# Local diabatisation along a trajectory and its path dependence

## Premises

**Student:** I want to propagate electronic amplitudes along a trajectory from the energies and overlaps at the two ends of each time step. What do I have to assume?

**Lecturer:** Three things. First, the nuclei follow a prescribed smooth path $R(t)$, and the electronic Hamiltonian $H(R)$ is a real symmetric matrix, smooth in $R$, in a fixed orthonormal basis of finite size. Second, we retain $n$ adiabatic states whose energies are separated from all the others by a nonzero gap throughout the region visited. Among themselves the retained levels may approach or cross. Their projector $P(R)$ is smooth, because it is an integral of the resolvent of $H$ along a contour that passes through the gap. I write $Q=1-P$. Third, the electronic state is confined to the retained space:

$$P\psi=\psi,\qquad P\,(i\hbar\dot\psi-H\psi)=0. \tag{1}$$

Every statement about accuracy refers to the solution of (1).

Collect the real orthonormal retained eigenvectors $|i\rangle$ as the columns of a matrix $U$, so that $U^\top U=1$, $P=UU^\top$ and $HU=UE$ with $E$ diagonal. Where the levels are distinct, $U$ can be chosen smooth, and $\psi=Uc$ turns (1) into

$$i\hbar\dot c=(E-i\hbar D)c,\qquad D=U^\top\dot U,\qquad D_{ij}=\frac{\langle i|\dot H|j\rangle}{E_j-E_i}\quad(i\ne j). \tag{2}$$

The last form follows by differentiating $H|j\rangle=E_j|j\rangle$ and projecting on $\langle i|$. Differentiating $U^\top U=1$ shows that $D$ is antisymmetric.

**Student:** Then I object already. That denominator can make $D$ a narrow spike at a near-crossing, and both ends of my step can miss it.

## A basis without derivative coupling along the path

**Lecturer:** So we remove $D$ before discretising. Starting from $V(t)=U(t)$ at the beginning of the step, define a frame $V$, a matrix with $n$ columns, by

$$\dot V=KV,\qquad K=[\dot P,P]. \tag{3}$$

Since $K$ is antisymmetric, the columns stay orthonormal. Differentiating $P^2=P$ gives $\dot P=\dot PP+P\dot P$, and hence $P\dot PP=0$. These two relations yield $[K,P]=\dot P$ and $PKP=0$. By the first, $PV$ obeys the same linear equation as $V$ with the same initial value, so $PV=V$ all along the path. By the second, $V^\top\dot V=V^\top PKPV=0$. Putting $\psi=V\tilde c$ into (1) therefore gives

$$i\hbar\dot{\tilde c}=\tilde H\tilde c,\qquad \tilde H=V^\top HV. \tag{4}$$

This frame is diabatic along the path.

**Student:** Haven't you hidden the spike in $\tilde H$?

**Lecturer:** No. Equation (3) contains $P$ and no individual eigenvector. The time derivatives of $V$ and $\tilde H$ are bounded in terms of $H$, $P$ and their derivatives, and no energy difference within the retained set enters those bounds. The spike belongs to the rotation between $V$ and $U$.

Call the step $\tau$, and let a prime mark values at $t+\tau$. The frames $U'$ and $V'$ span the same space, so

$$U'=V'G$$

with an orthogonal $n\times n$ matrix $G$. Our job is to find $G$ without solving (3).

## The closest orthogonal matrix

**Student:** I have the overlap matrix $S=U^\top U'$, with elements $S_{ij}=\langle i(t)|j(t+\tau)\rangle$. Why isn't that $G$?

**Lecturer:** Because it need not be orthogonal:

$$S^\top S=U'^\top PU'=1-U'^\top QU'.$$

The last term measures how far the new states reach outside the old retained space. Since $QU'=(P'-P)U'$ is of order $\tau$, the matrix $S$ is invertible for a short enough step, and I assume such a step. Now look for the orthogonal matrix $O$ that minimises $\|S-O\|$, where $\|Z\|^2=\operatorname{tr}Z^\top Z$. Expanding,

$$\|S-O\|^2=\operatorname{tr}S^\top S+n-2\operatorname{tr}O^\top S.$$

Use the singular value decomposition $S=L\Sigma Y^\top$, with $L$ and $Y$ orthogonal and singular values $\sigma_k>0$ on the diagonal of $\Sigma$. Then $\operatorname{tr}O^\top S=\sum_k Z_{kk}\sigma_k$, where $Z=Y^\top O^\top L$ is orthogonal. Each $Z_{kk}$ is at most 1, and reaching that bound for all $k$ requires $Z=1$. The unique minimiser is thus $LY^\top$. Since $(S^\top S)^{-1/2}=Y\Sigma^{-1}Y^\top$, it can be written as

$$T=LY^\top=S\,(S^\top S)^{-1/2}. \tag{5}$$

We need two properties that can be read off the decomposition. Transposing $S$ transposes $T$. And for any orthogonal $\Omega$ and $\Omega'$,

$$S\to\Omega^\top S\,\Omega'\quad\text{implies}\quad T\to\Omega^\top T\,\Omega'. \tag{6}$$

**Student:** Being closest to $S$ is a geometrical property. Why should it have anything to do with the dynamics?

**Lecturer:** That needs a proof. Write $S=MG$ with $M=V^\top V'$, and expand the smooth matrix $M$:

$$M=1+\tau V^\top\dot V+\tfrac12\tau^2V^\top\ddot V+O(\tau^3).$$

The linear term vanishes. Differentiating $V^\top\dot V=0$ gives $V^\top\ddot V=-\Gamma$, where $\Gamma=\dot V^\top\dot V$ is symmetric. Hence

$$M=1-\tfrac12\tau^2\Gamma+O(\tau^3),\qquad (M^\top M)^{-1/2}=1+\tfrac12\tau^2\Gamma+O(\tau^3).$$

The quadratic terms cancel in the product of these two matrices, so the orthogonal matrix closest to $M$ is $1+O(\tau^3)$. By (6),

$$T=G+O(\tau^3). \tag{7}$$

The raw overlap differs from $G$ at order $\tau^2$ wherever $\Gamma\ne0$; the orthogonalisation removes that term. We never expanded $G$, so (7) holds even if the adiabatic states turn through a right angle within the step. The columns of $U'T^\top$ are the locally diabatic states at the end of the step.

## The propagator

**Student:** That settles the basis. I still have to integrate (4), and Hamiltonians at different times need not commute.

**Lecturer:** Then let us see at which order that matters. Differentiating (4) once supplies the second derivative of $\tilde c$, and Taylor's theorem gives

$$\tilde c\,'=\left[1-\frac{i\tau}{\hbar}\tilde H-\frac{i\tau^2}{2\hbar}\dot{\tilde H}-\frac{\tau^2}{2\hbar^2}\tilde H^2\right]\tilde c+O(\tau^3). \tag{8}$$

The average of the two end values is

$$\bar H=\tfrac12(\tilde H+\tilde H')=\tilde H+\tfrac12\tau\dot{\tilde H}+O(\tau^2).$$

Expanding $\exp(-i\bar H\tau/\hbar)$ reproduces the bracket in (8) term by term, so no commutator appears through order $\tau^2$.

Now translate back. At the start $V=U$, so $\tilde c=c$ and $\tilde H=E$. At the end $V'=U'G^\top$, so $\tilde H'=GE'G^\top$ and $c'=U'^\top V'\tilde c\,'=G^\top\tilde c\,'$. By (7), replacing $G$ with $T$ adds an error of order $\tau^3$. The result is

$$\boxed{c(t+\tau)=T^\top\exp\!\left[-\frac{i\tau}{2\hbar}\Big(E(t)+T\,E(t+\tau)\,T^\top\Big)\right]c(t)+O(\tau^3).} \tag{9}$$

**Student:** That is the error of one step. Couldn't the following steps amplify it?

**Lecturer:** The matrix $T$ is orthogonal and the exponent is $-i$ times a real symmetric matrix, so each step is unitary. It conserves the norm of the state, and also the norm of any error made earlier. The total error is therefore at most the sum of the errors of the single steps. A fixed duration $t_{\rm f}$ takes $t_{\rm f}/\tau$ steps, which gives a total error $O(\tau^2)$: the method is of second order. Its error bound is built from $H$, $P$ and their derivatives. The step has to resolve the variation of those quantities, but the width of the spike in $D$ sets no condition on it.

## Trivial crossings

**Student:** Suppose two states do not couple at all and simply cross during the step. If I order them by energy, their labels swap, and their signs are arbitrary too. What does (9) do then?

**Lecturer:** That is a trivial crossing. Take two fixed eigenvectors $|A\rangle$ and $|B\rangle$ with energies $\epsilon_A(t)$ and $\epsilon_B(t)$. Their order is $(A,B)$ before the step and $(B,A)$ after it, so

$$S=T=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad TE'T^\top=\begin{pmatrix}\epsilon_A'&0\\0&\epsilon_B'\end{pmatrix}.$$

The exponential is diagonal and gives each amplitude the phase of its own averaged energy. The factor $T^\top$ then swaps the labels. Population that was on $|A\rangle$ stays on $|A\rangle$, as (1) requires for uncoupled states.

More generally, any reordering or change of signs is a replacement $U'\to U'\Omega'$ with orthogonal $\Omega'$. It sends $T\to T\Omega'$ and $E'\to\Omega'^\top E'\Omega'$. The matrix $TE'T^\top$ is unchanged, $c'\to\Omega'^\top c'$, and the state $\psi'=U'c'$ is the same as before.

## Going round a loop

**Student:** Then I can chain the steps and build a diabatic basis over the whole nuclear configuration space.

**Lecturer:** You can build one along each path, but two paths may disagree. Number the points $0,1,\dots,N$, and let $T_k$ belong to the step from $k$ to $k+1$. After one step the transported basis is $U_1T_0^\top$. Its overlap with $U_2$ is $T_0S_1$, whose closest orthogonal matrix is $T_0T_1$ by (6). By induction the basis at the end is

$$U_NW^\top,\qquad W=T_0T_1\cdots T_{N-1}.$$

Close the path at its starting point $R_0$ and use the same eigenvectors there, $U_N=U_0$. The basis returns to itself precisely when $W=1$.

**Student:** You can't expand $W$ in the size of the loop. There might be a conical intersection inside, where the eigenvectors are not smooth.

**Lecturer:** By (6), a change of frame at an intermediate point multiplies one factor by $\Omega$ on the right and the next by $\Omega^\top$ on the left, and these cancel. So I may compute $W$ with any smooth orthonormal frame $F(R)$ of the retained space that has $F(R_0)=U_0$. Near $R_0$ one such frame is $PU_0(U_0^\top PU_0)^{-1/2}$, whatever intersections the retained levels have with one another. For each nuclear coordinate $R_a$ define the antisymmetric matrix $d_a=F^\top\partial_aF$.

Consider a straight edge with midpoint $m$ and displacement $\delta$. Its overlap matrix is

$$S=F(m-\delta/2)^\top F(m+\delta/2)=1+\sum_a\delta_ad_a(m)+O(\delta^2).$$

Antisymmetry gives $S^\top S=1+O(\delta^2)$, so $T$ has the same linear term. Reversing $\delta$ transposes $S$ and therefore inverts $T$. Thus $\ln T$ is odd in $\delta$ and has no quadratic term:

$$T=\exp\Big[\sum_a\delta_ad_a(m)+O(\delta^3)\Big]. \tag{10}$$

Take a rectangle with sides $\varepsilon$ along $R_a$ and $\eta$ along $R_b$, both of order $\ell$. Traverse it from $R_0$ in the order $+a,+b,-a,-b$. Expanding each midpoint value about $R_0$, the four exponents are, up to $O(\ell^3)$,

$$\begin{aligned}
\Lambda_1&=\varepsilon\,(d_a+\tfrac12\varepsilon\,\partial_ad_a),\\
\Lambda_2&=\eta\,(d_b+\varepsilon\,\partial_ad_b+\tfrac12\eta\,\partial_bd_b),\\
\Lambda_3&=-\varepsilon\,(d_a+\tfrac12\varepsilon\,\partial_ad_a+\eta\,\partial_bd_a),\\
\Lambda_4&=-\eta\,(d_b+\tfrac12\eta\,\partial_bd_b).
\end{aligned}$$

The Baker–Campbell–Hausdorff formula gives

$$\ln W=\sum_k\Lambda_k+\tfrac12\sum_{k<l}[\Lambda_k,\Lambda_l]+O(\ell^3).$$

The first sum is $\varepsilon\eta(\partial_ad_b-\partial_bd_a)$. In the second, at leading order, the pairs $(1,2)$, $(2,3)$ and $(3,4)$ each contribute $\varepsilon\eta[d_a,d_b]$, the pair $(1,4)$ contributes its negative, and the other two contribute nothing. Hence

$$\boxed{W=1+\varepsilon\eta\,C_{ab}+O(\ell^3),\qquad C_{ab}=\partial_ad_b-\partial_bd_a+[d_a,d_b].} \tag{11}$$

The departure from the identity is the curvature matrix $C_{ab}$ times the enclosed area, and it changes sign with the sense of traversal.

**Student:** I suspect an artefact of taking just four steps. Won't it go away if I subdivide the edges?

**Lecturer:** By (7), each factor agrees with the continuous transport (3) along its edge up to $O(\ell^3)$. Subdivision approaches that continuous transport, so it changes $W$ by $O(\ell^3)$ and leaves the area term standing.

## Where the curvature comes from

**Student:** Then perhaps the terms of $C_{ab}$ cancel one another.

**Lecturer:** Part of them does. The mixed second derivatives of $F$ drop out of the curl, leaving

$$\partial_ad_b-\partial_bd_a=\partial_aF^\top\partial_bF-\partial_bF^\top\partial_aF.$$

Writing $d_a=-\partial_aF^\top F$ gives $d_ad_b=-\partial_aF^\top P\,\partial_bF$. The commutator therefore subtracts the part that lies inside the retained space:

$$C_{ab}=\partial_aF^\top Q\,\partial_bF-\partial_bF^\top Q\,\partial_aF. \tag{12}$$

To evaluate the rest, differentiate $HF=F(F^\top HF)$ at $R_0$ and project on an excluded eigenstate $\langle k|$. For the $j$th column $f_j$ of $F$ this gives $\langle k|\partial_af_j\rangle=\langle k|\partial_aH|j\rangle/(E_j-E_k)$. Inserting $Q=\sum_k|k\rangle\langle k|$, with $k$ running over the excluded states,

$$(C_{ab})_{ij}=\sum_k\frac{\langle i|\partial_aH|k\rangle\langle k|\partial_bH|j\rangle-\langle i|\partial_bH|k\rangle\langle k|\partial_aH|j\rangle}{(E_i-E_k)(E_j-E_k)}. \tag{13}$$

Each denominator is a gap to an excluded state. If the retained space is the same at all geometries, as it is for a complete set, then $Q\,\partial_aF=0$ and the curvature vanishes. In that case every $S$ is orthogonal, $T=S$, and the product telescopes to $W=1$ for a loop of any size, even one that encloses a conical intersection.

**Student:** And if $C_{ab}\ne0$, is (9) then wrong?

**Lecturer:** No, because (9) was derived along one given path and needs nothing more. What fails is your basis over the whole space. Let $W_{\rm I}$ and $W_{\rm II}$ be the products along the two routes from $R_0$ to the opposite corner of the rectangle. Reversing a route transposes its product, so $W=W_{\rm I}W_{\rm II}^\top$. By (11) the two routes deliver different bases at the same geometry for every sufficiently small rectangle. No other choice of frame cures this: one with all $d_a=0$ throughout a neighbourhood would give $C_{ab}=0$, whereas $W$ does not depend on the frame used to compute it.

## Numerical illustration: a model ethylene dimer

**Student:** Show me both effects in one system.

**Lecturer:** Take a model of a weakly coupled ethylene dimer. The states $|A\rangle$ and $|B\rangle$ carry the excitation on one molecule or the other, and $|X\rangle$ is a higher state that we exclude. A dimensionless antisymmetric C=C stretch $q$ tunes the two local energies. Two dimensionless distortions $x$ and $y$ mix the local excitations with $|X\rangle$. In the order $A,B,X$,

$$H=\begin{pmatrix}\kappa q&J&\lambda x\\J&-\kappa q&\lambda y\\\lambda x&\lambda y&E_X\end{pmatrix}. \tag{14}$$

The assumed parameters are an exciton coupling $J$ = 0.5 meV, a slope $\kappa$ = 0.3 eV, a mixing strength $\lambda$ = 0.2 eV and an energy $E_X$ = 1 eV, so all the numbers are the model's. Put $\rho=\sqrt{\kappa^2q^2+J^2}$. By eigenvalue interlacing the two lower levels do not exceed $\rho$, and by the variational principle the top one is at least $E_X$. Our gap premise thus holds wherever $\rho<E_X$, which covers every geometry used below.

First move along $x=y=0$, $q=vt$, at an assumed speed $v$ = 0.1 fs⁻¹. The retained energies are $E_1=-\rho$ and $E_2=\rho$, with

$$|1\rangle=\sin\theta\,|A\rangle-\cos\theta\,|B\rangle,\qquad |2\rangle=\cos\theta\,|A\rangle+\sin\theta\,|B\rangle,$$

where $2\theta=\pi/2-\arctan(\kappa vt/J)$. Hence $D_{12}=-\dot\theta=J\kappa v/(2\rho^2)$, a spike of half width $J/(\kappa v)$ = 0.0167 fs. Cross it in one step from $-\tau/2$ to $\tau/2$ with $\tau$ = 1 fs, for which $\xi=\kappa v\tau/(2J)$ = 30. On this line the retained space is fixed, and

$$T=S=\begin{pmatrix}\cos\chi&\sin\chi\\-\sin\chi&\cos\chi\end{pmatrix},\qquad \chi=\arctan\xi.$$

The overlaps find a rotation of 88.1°. Averaging $D_{12}$ over the two ends would instead give the angle $\xi/(1+\xi^2)$, which is 1.91°.

**Student:** An angle is not a probability. Start the excitation on $A$ and tell me where it ends up.

**Lecturer:** Here $U'T^\top=U$, so in the basis $A,B$ formula (9) is the exponential of the average of the two end Hamiltonians. The terms $\pm\kappa q$ cancel in that average, and the probability of ending on $B$ is $\sin^2(J\tau/\hbar)$. Compare it with the endpoint discretisation of (2), whose propagator is $\exp[-i\tau(E+E')/2\hbar-\tau(D+D')/2]$, and with the power-series solution in time of the two-state Schrödinger equation.

| Propagation | Probability on $B$ |
|---|---|
| Endpoint discretisation of (2) | 0.996 |
| Local diabatisation (9) | 5.77043 × 10⁻⁷ |
| Power-series solution | 5.77037 × 10⁻⁷ |

The endpoint rule misses the spike and moves almost the whole excitation to the other molecule, while (9) keeps it on $A$. The state from (9) differs from the series solution by a vector of norm 5.77 × 10⁻⁶. For a centred step half as long the norm is 7.21 × 10⁻⁷. The ratio is 8.00, matching the factor $2^3$ of a single-step error of order $\tau^3$.

The endpoint result climbs towards one once the step exceeds the full width of the spike, 0.0333 fs, as you see in this plot of the probability on $B$ against the length $\tau$ of a single centred step, with $J$, $\kappa$ and $v$ held at the values above. The result of (9), $\sin^2(J\tau/\hbar)$, shows no feature at that width and passes through the series value at $\tau$ = 1 fs. The two curves agree only for steps far shorter than the spike.

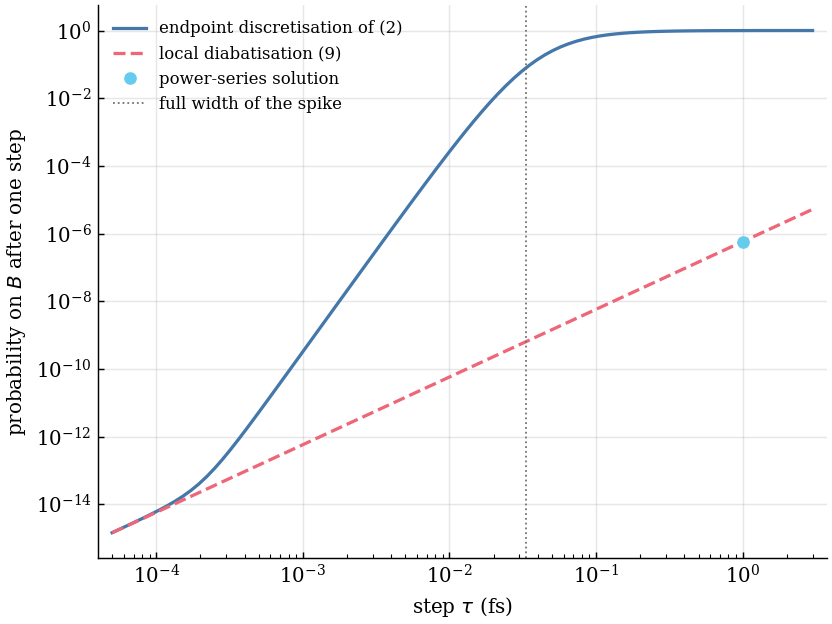

**Student:** And the loop?

**Lecturer:** Set $q=0$ and start at $x=y=0$, where $|1\rangle=(|A\rangle-|B\rangle)/\sqrt2$ and $|2\rangle=(|A\rangle+|B\rangle)/\sqrt2$ have energies $-J$ and $J$. The elements of $\partial_xH$ between these states and $|X\rangle$ are both $\lambda/\sqrt2$. Those of $\partial_yH$ are $-\lambda/\sqrt2$ and $\lambda/\sqrt2$. Equation (13) gives

$$(C_{xy})_{12}=\frac{\lambda^2/2+\lambda^2/2}{(-J-E_X)(J-E_X)}=\frac{\lambda^2}{E_X^2-J^2},$$

which equals 0.04000. Go round the square $(0,0)\to(\ell,0)\to(\ell,\ell)\to(0,\ell)\to(0,0)$ with $\ell$ = 0.2. Equation (11) predicts that $W$ is a rotation, $W_{12}=\sin\gamma$, with $\gamma$ = 0.001600 rad at leading order. Diagonalising (14) at the four corners and multiplying the four matrices (5) gives $\gamma$ = 0.001590 rad, within one percent of that prediction.

At the start the Hamiltonian in the transported basis was the diagonal matrix $E$. After the circuit it is $WEW^\top$, with an off-diagonal element $J\sin2\gamma$ = 0.00159 meV. The geometry and the two exciton energies are the same as before, but the diabatic coupling has changed by that amount because of the path taken.